# The crossing marks equal errors, not a reliable spacer thickness

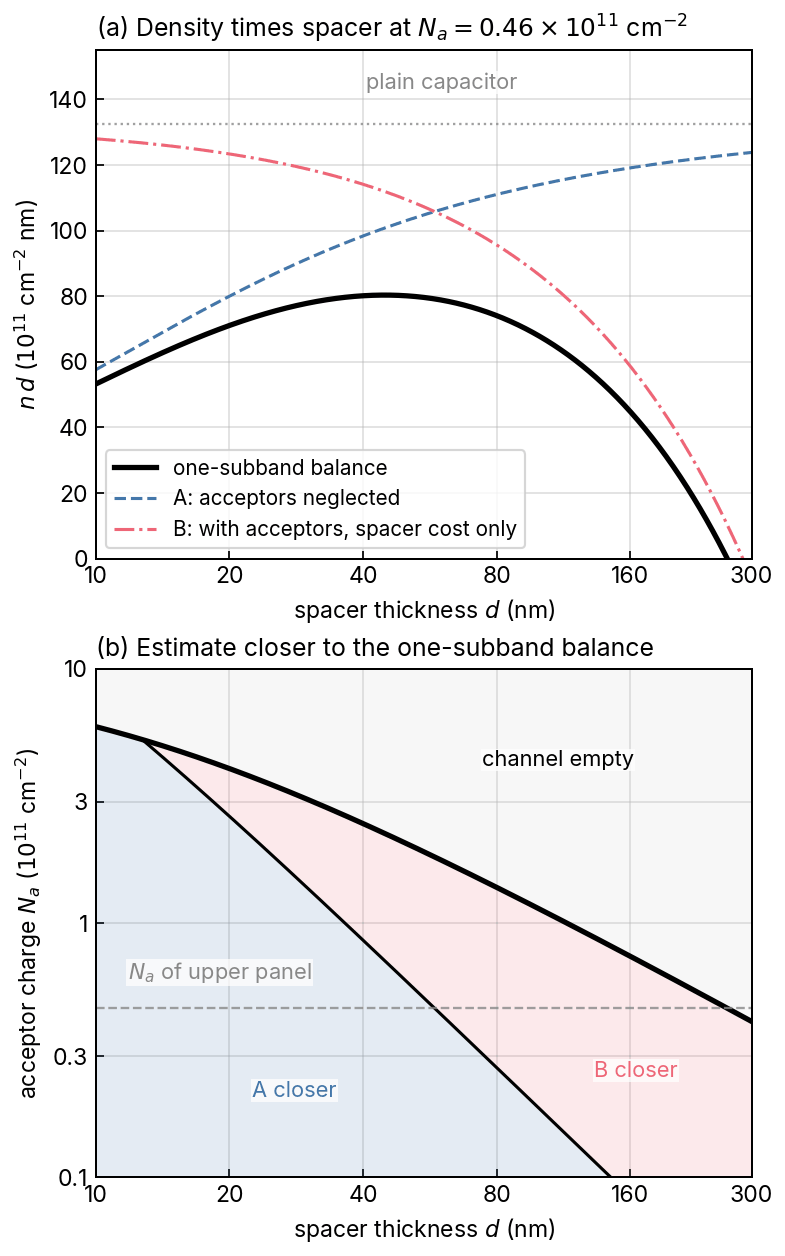

You took the crossing of A and B near 58 nm as the spacer where both estimates can be trusted, because they agree there. Drop vertically from that crossing to the black curve: both miss it by the same wide margin. Each estimate omits a cost of transferring electrons, so each gives too high a channel density $n$.

Panel (b) maps the same comparison. Its thin boundary meets the dashed line at the spacer where A and B cross above. The colours tell you which error is smaller, not whether it is small.

## Which estimate, where?

**Thin spacer: A.** The channel is dense, so confinement and band filling are expensive. A keeps these costs and drops only the acceptor charge $N_a$, a small fraction of $n$ here.

**Thick spacer: B.** The channel is dilute and its own energy matters less, but the fixed $N_a$ still claims its share of the donor charge. B keeps that share. Even so, compare B with the black curve at 160 nm before using it for a design.

**Both corrections: A minus $N_a$.** In panel (a), measure the gap from the dotted line down to the crossing, about $133-106=27$ in axis units. Step down by the same amount again and you land almost on the black curve. The two deficits nearly add, which amounts to

$$n\approx n_A-N_a,$$

where $n_A$ is the density from A. This works because the spacer and donor-layer drops depend only on the total $n+N_a$, and the channel energy changes little when part of that total is acceptor charge.

Test it at $d=160$ nm: A reads about 119, and $N_ad=0.46\times160\approx74$, leaving 45. Check that against the black curve. Close to the cutoff you subtract nearly equal numbers, so solve the full balance there.

All this holds for the model plotted: a GaAs/AlGaAs junction with a hard-wall channel, one occupied subband, fixed $N_a$ and an uncharged spacer.